**Student:** Take an infinite row of laser driver dies along a transceiver board, each with a thermal conductance $G_0$ to ambient and $G_c$ to each neighbour. The claim is that a power $P$ in one die raises the temperature of the die $n$ places away by $R_nP$, where

$$R_n=\frac{r^{|n|}}{\sqrt{G_0^2+4G_0G_c}},\qquad r+\frac1r=2+\frac{G_0}{G_c},\qquad 0<r<1, \tag{1}$$

and that the $R_n$ add up to $1/G_0$. But inverting a finite matrix of conductances gives ratios of polynomials. Where would a square root come from?

**Lecturer:** From a quadratic equation that we can find with three dies. First the premises. Each die is one node with one temperature, and $\theta_n$ is the rise of die $n$ above a common, fixed ambient temperature. The conductances $G_0$ and $G_c$ are positive, the same along the row and independent of temperature. Dies that are not neighbours have no direct link. In the steady state the power $P_n$ dissipated in die $n$ equals the heat that leaves it:

$$G_0\theta_n+G_c(\theta_n-\theta_{n-1})+G_c(\theta_n-\theta_{n+1})=P_n. \tag{2}$$

Write these equations as $K\theta=P$, with $\theta$ and $P$ read as columns. The resistance matrix is $Z=K^{-1}$, and the claim is that $Z_{mn}=R_{m-n}$ in the infinite row.

**Student:** So $Z_{mn}$ is the resistance of the path from die $n$ to die $m$?

**Lecturer:** No, it is the rise of die $m$ per unit power in die $n$, with all other dies unpowered and free to take whatever temperature the balance gives them. It contains every path in the network. For numbers, assume $G_0$ = 0.04 W/K, $G_c$ = 0.15 W/K and a power of 2 W for a driver that is switched on. These are assumed parameters, and every number we get belongs to this model. With them, the claim (1) reads $r$ = 0.600 and $R_0$ = 6.25 K/W.

## Three dies

**Student:** Why three? Two would be less work.

**Lecturer:** Two dies are mirror images of each other, and there is a single distance between them. Three is the shortest row that has both an interior die and an end die. It is also the shortest in which we can take two steps away from a heated die and ask whether the temperature rise falls by the same factor in both.

Label the dies $-1$, $0$ and $1$. An end die has one neighbour. Give each end die an extra conductance $G_e\ge0$ to ambient, and leave its value open for now. Then

$$K=\begin{pmatrix}a&-G_c&0\\-G_c&b&-G_c\\0&-G_c&a\end{pmatrix},\qquad a=G_0+G_c+G_e,\qquad b=G_0+2G_c. \tag{3}$$

**Student:** I can invert that by hand. Put a power $P$ in the centre. Each end die obeys $a\theta_{\pm1}=G_c\theta_0$, so the centre equation becomes $(b-2G_c^2/a)\theta_0=P$. With the abbreviation $D=ab-2G_c^2$, I get $\theta_0=aP/D$ and $\theta_{\pm1}=G_cP/D$.

**Lecturer:** And $D$ is positive, because $a>G_c$ and $b>2G_c$. Now move the power to die $-1$. Since $K$ is symmetric, so is its inverse, and the centre rises by $G_cP/D$. The far end is unpowered, so it rises by $G_c/a$ times that. The centre equation, $b\theta_0=G_c(\theta_{-1}+\theta_1)$, then gives the heated end. Altogether,

$$Z=\frac1D\begin{pmatrix}b-G_c^2/a&G_c&G_c^2/a\\G_c&a&G_c\\G_c^2/a&G_c&b-G_c^2/a\end{pmatrix}. \tag{4}$$

**Student:** Then let me take three dies with nothing added, $G_e=0$. I will call those ends bare. Now $D=G_0(G_0+3G_c)$, and

$$Z_{00}=\frac{G_0+G_c}{G_0(G_0+3G_c)},\qquad Z_{01}=\frac{G_c}{G_0(G_0+3G_c)}. \tag{5}$$

The centre has a self-resistance of 9.69 K/W, against the claimed 6.25 K/W. An end die has 11.3 K/W. If I heat an end, the rise falls by a factor 0.677 in the first step and 0.789 in the second, and neither is $r$. Your small model disagrees with (1).

**Lecturer:** It does, but add up the middle column.

**Student:** The numerators give $G_0+3G_c$, so $Z_{00}+2Z_{01}=1/G_0$, which is 25 K/W. That part of the claim holds already.

**Lecturer:** It is the energy balance. Add the equations of all the dies. Each flow between neighbours appears once with each sign and cancels, leaving $G_0\sum_n\theta_n=\sum_nP_n$. So in a row of any finite length with bare ends, every column of $Z$ sums to $1/G_0$. To get the rest of the claim we have to change the ends.

## Matching the ends

**Student:** Change them according to what rule? If you adjust $G_e$ until $Z_{00}$ equals the number in (1), you have shown nothing.

**Lecturer:** The rule makes no use of (1). In an infinite row every die has the same surroundings, so every die has the same self-resistance. Demand that of our three. By (4), the end and centre entries on the diagonal agree when

$$a=b-\frac{G_c^2}{a}. \tag{6}$$

Now look at your two steps away from a heated end. The first factor is $G_c/(b-G_c^2/a)$ and the second is $G_c/a$.

**Student:** They are equal under the same condition (6). So one choice of $G_e$ makes the diagonal uniform and the decay geometric.

**Lecturer:** Call the common factor $r=G_c/a$ and divide (6) by $G_c$:

$$r+\frac1r=\frac{b}{G_c}=2+\frac{G_0}{G_c}.$$

That is the equation for $r$ in (1), obtained from three dies.

**Student:** It is a quadratic, and its two roots are positive and reciprocal. Why should I throw away the one above 1?

**Lecturer:** Work out the end conductance that each root asks for. From $a=G_c/r$ and the quadratic,

$$G_e=\frac{G_c}{r}-G_0-G_c=G_c(1-r).$$

The root above 1 needs a negative conductance, which we excluded. The root below 1 gives a positive one. Call that value $G_*$, and call ends that carry it matched.

For the square root, define $S=G_c(1/r-r)$, which is positive. Since $(1/r-r)^2=(1/r+r)^2-4$, we have $S^2=b^2-4G_c^2$. Knowing the sum and the difference of $1/r$ and $r$, we get

$$S=\sqrt{G_0^2+4G_0G_c},\qquad r=\frac{G_0+2G_c-S}{2G_c},\qquad G_*=\frac{S-G_0}{2}. \tag{7}$$

**Student:** I still need the prefactor of the matrix. By (6), $ab=a^2+G_c^2$, so $D=a^2-G_c^2$. Then $D/a=G_c/r-G_cr=S$, and (4) collapses to

$$Z=\frac1S\begin{pmatrix}1&r&r^2\\r&1&r\\r^2&r&1\end{pmatrix}. \tag{8}$$

**Lecturer:** All nine entries are those of (1). Your opening objection is answered too. The inverse (4) is a ratio of polynomials in $G_0$, $G_c$ and $G_e$, as you said. The square root enters through the value that $G_e$ has to take.

In our model $S$ = 0.160 W/K and $G_*$ = 0.0600 W/K. Here is (4) evaluated for both kinds of end, beside the general statement, with all entries in K/W:

| Entry | Bare ends | Matched ends | Infinite row, from (1) |
|---|---|---|---|
| Centre, self | 9.69 | 6.25 | 6.25 |
| End, self | 11.3 | 6.25 | 6.25 |
| Neighbours | 7.65 | 3.75 | 3.75 |
| End to end | 6.04 | 2.25 | 2.25 |

## What the end conductance stands for

**Student:** I am not satisfied. You have built a three-die network whose matrix looks like the claim. You haven't shown that a long row behaves like that network. A long row has more dies at its ends, and no extra conductance.

**Lecturer:** Then attach more dies. Hang a tail of $m$ unpowered dies on an end die, with the far end of the tail bare. The tail is linear and contains no source, so the heat it draws is proportional to the rise of the die it hangs on. Call the constant of proportionality $Y_m$, with $Y_0=0$.

A tail of $m+1$ dies consists of one link $G_c$ in series with a die that loses heat through $G_0$ and through a tail of $m$ dies in parallel. Therefore

$$Y_{m+1}=\frac{G_c(G_0+Y_m)}{G_c+G_0+Y_m}=G_c-\frac{G_c^2}{G_c+G_0+Y_m}. \tag{9}$$

The three central dies obey the same equations whether we attach the tails or the conductances $Y_m$. So (4) with $G_e=Y_m$ is the central block of the resistance matrix of a bare row of $2m+3$ dies.

**Student:** For tails of one, two, three and four dies I get 0.0316, 0.0485, 0.0556 and 0.0584 W/K. They climb towards your 0.0600 W/K, but four numbers don't make a limit.

**Lecturer:** Put $G_*$ in place of $Y_m$ on the right of (9). The denominator becomes $G_c/r$, and the result is $G_c(1-r)=G_*$. So $G_*$ is a fixed point: adding one more die in front of it changes nothing. Subtract (9) from that fixed-point equation:

$$G_*-Y_{m+1}=\frac{rG_c}{G_c+G_0+Y_m}\,(G_*-Y_m).$$

No $Y_m$ is negative, so the factor in front lies between $0$ and $r$. The gap starts positive, stays positive and shrinks at least as fast as $r^m$. Hence $Y_m$ rises to $G_*$. The matched end is the conductance of an infinite unpowered tail, and (8) is a block of the infinite row's resistance matrix, with no approximation.

**Student:** That settles $R_0$, $R_1$ and $R_2$. The claim covers every $n$.

**Lecturer:** Any unpowered die to the right of the source has an infinite unpowered tail on its own right. It therefore obeys the equation of our matched end die, $(G_c/r)\theta_{n+1}=G_c\theta_n$, and each further step multiplies the rise by $r$. The left side is the mirror image.

You can also substitute $\theta_n=Pr^{|n|}/S$ into (2). For $n\ne0$ the left side is proportional to $b-G_c(r+1/r)$, which vanishes. At $n=0$ it is $P(b-2G_cr)/S$, and $b-2G_cr=G_c(1/r-r)=S$, so it equals $P$.

**Student:** That is a solution. An infinite set of equations could have others.

**Lecturer:** The difference of two solutions obeys (2) with no power anywhere. That is a second-order recurrence, with general solution $Ar^n+Br^{-n}$. The first term is unbounded to the left and the second to the right. We require the temperatures to be bounded along the row, so $A=B=0$ and the solution is unique.

## The sum over the row

**Student:** Now you have broken the one thing that worked. With matched ends the middle column sums to $(1+2r)/S$, which is 13.75 K/W. With bare ends it was $1/G_0$, or 25 K/W.

**Lecturer:** Redo the energy balance. Heat now also leaves through the two end conductances, so per unit power in the centre

$$G_0(R_0+2R_1)+2G_*R_1=1.$$

The three dies pass a fraction 0.550 of the heat to ambient through their own $G_0$, and a fraction 0.450 goes into the tails.

**Student:** Then the term $2G_*R_1$ had better equal what all the omitted dies give to ambient.

**Lecturer:** It does. Subtract 2 from both sides of the equation for $r$, and then add 2 instead:

$$\frac{(1-r)^2}{r}=\frac{G_0}{G_c},\qquad \frac{(1+r)^2}{r}=\frac{G_0+4G_c}{G_c}. \tag{10}$$

The first relation turns $G_*=G_c(1-r)$ into $G_*=G_0r/(1-r)$. The dies of one tail give to ambient

$$G_0\sum_{n=2}^{\infty}R_n=G_0R_1\,\frac{r}{1-r}=G_*R_1.$$

The ratio of the two relations in (10) gives $(1+r)/(1-r)=\sqrt{1+4G_c/G_0}=S/G_0$. So the whole series is

$$\sum_{n=-\infty}^{\infty}R_n=\frac1S\,\frac{1+r}{1-r}=\frac1{G_0}. \tag{11}$$

The bare model keeps the whole sum on three dies. The matched model has the infinite row's individual entries, and carries the remainder of the sum in its two end conductances.

## A row of finite length

**Student:** A board holds a finite number of drivers. Three with bare ends were far from (1). How many do I need before I can use it for the middle one?

**Lecturer:** Take $N=2M+1$ dies with bare ends, numbered from $-M$ to $M$, and heat the centre. In a finite row both powers of $r$ are allowed, so try

$$\theta_n=C\left(r^{|n|}+r^{N-|n|}\right).$$

This satisfies (2) at every unpowered interior die. A bare end is the same as a fictitious next die at the same temperature, since no heat then crosses the link. The trial form has $\theta_{M+1}=\theta_M$, because both are $C(r^M+r^{M+1})$, so the end equations hold as well.

At the centre, use $b-2G_cr=S$ and $b-2G_c/r=-S$. The balance becomes $CS(1-r^N)=P$, and so

$$Z_{00}^{(N)}=\frac1S\,\frac{1+r^N}{1-r^N},\qquad \frac{Z_{00}^{(N)}-R_0}{R_0}=\frac{2r^N}{1-r^N}. \tag{12}$$

**Student:** For $N=1$ that is $1/G_0$ by (11), as it must be for a lone die. For $N=3$ it should reproduce my result (5).

**Lecturer:** It does, in the first line here:

| Dies $N$ | Centre self-resistance (K/W) | Excess over $R_0$ (%) |
|---|---|---|
| 3 | 9.69 | 55.1 |
| 5 | 7.30 | 16.9 |
| 7 | 6.61 | 5.76 |
| 9 | 6.38 | 2.04 |
| 11 | 6.30 | 0.728 |

By (12) the excess is positive and falls as $N$ grows, so (1) underestimates the centre's self-resistance in every such row. With our assumed conductances, 11 is the smallest odd number of dies that brings the excess below 1 %. Three dies with matched ends have no excess at all.

All three matched dies sit exactly on the profile of the infinite row, which falls by the factor $r$ at each step and so has straight flanks on a logarithmic scale. The plot shows the rise per unit power with the centre die heated, for $G_0$ = 0.04 W/K and $G_c$ = 0.15 W/K. The bare rows lie above that profile at every die and fall off more slowly, with five dies closer to it than three.

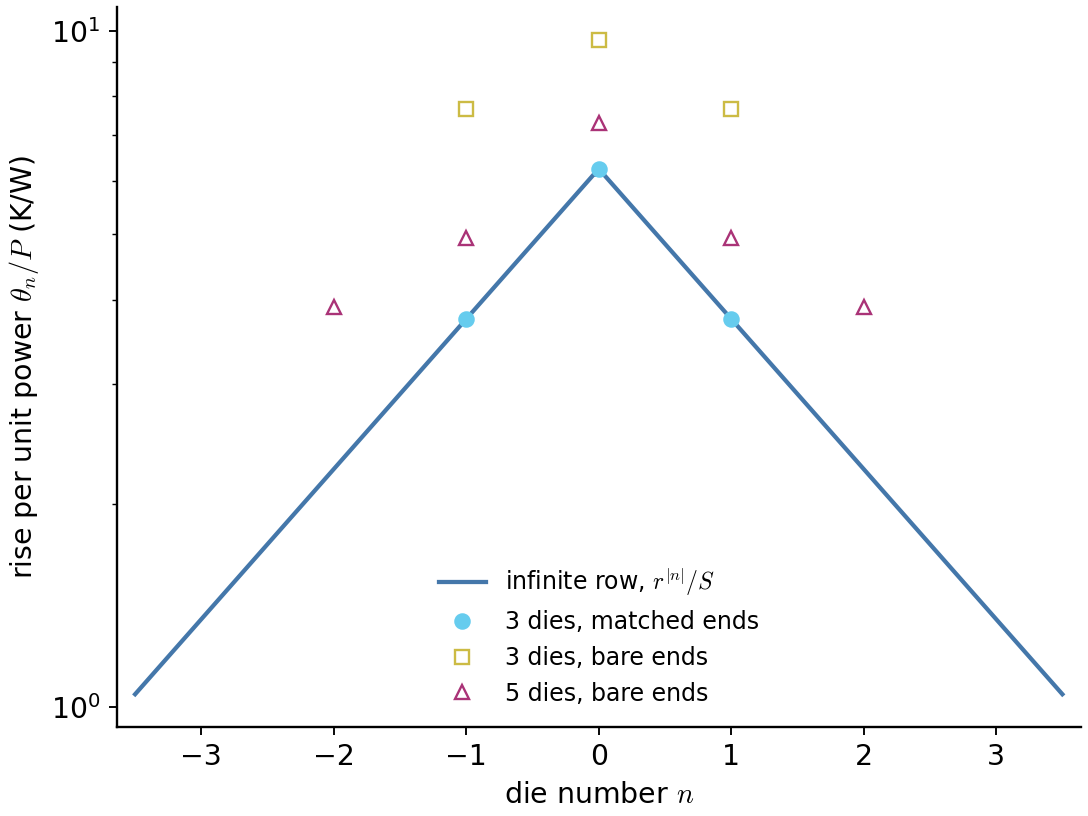

## All the drivers on

**Student:** One more objection. You derived $G_*$ for unpowered tails. If every driver is on and I put 2 W into each of the three dies in (8), the centre rises by 27.5 K. But a uniform temperature in (2) sends no heat along the row, so the rise must be $P/G_0$, which is 50 K.

**Lecturer:** Your first number is correct for three adjacent drivers on and all the others off. To include the others, use superposition. Take a die that lies $j$ places beyond an end die. Its distance from each of our three dies is $j$ more than that of the end die, and $R_{n+j}=r^jR_n$ for $n\ge0$. Its power $P$ therefore acts on the three just as a power $r^jP$ in the end die would.

Summing over a fully powered tail adds $Pr/(1-r)$ to each end die, here 3 W, so that each carries $P/(1-r)$ in all. The middle row of (8) then gives

$$\theta_0=\frac PS\left(1+\frac{2r}{1-r}\right)=\frac{P}{G_0},$$

which is your second number. So the sum rule is also the statement about a uniformly loaded row.

**Student:** Then a driver that runs alone rises by 12.5 K, and the same driver in a fully powered row rises by 50 K. Its own power accounts for a fraction $G_0R_0=(1-r)/(1+r)$ of that, here 0.250. Couldn't I cool the row by improving the conduction along the board?

**Lecturer:** Double $G_c$ and see. By (7), $S$ grows, and the rise of the lone driver drops to 8.98 K. But $r$ grows from 0.600 to 0.695, so each driver's heat reaches farther along the row. By (11) the sum does not depend on $G_c$, so the combined contribution of all the other dies gains just as much as the driver's own contribution has lost, and the fully powered row stays at 50 K. Within our premises of identical dies, constant conductances, nearest-neighbour links and a steady state, lowering that rise at fixed power takes a larger $G_0$.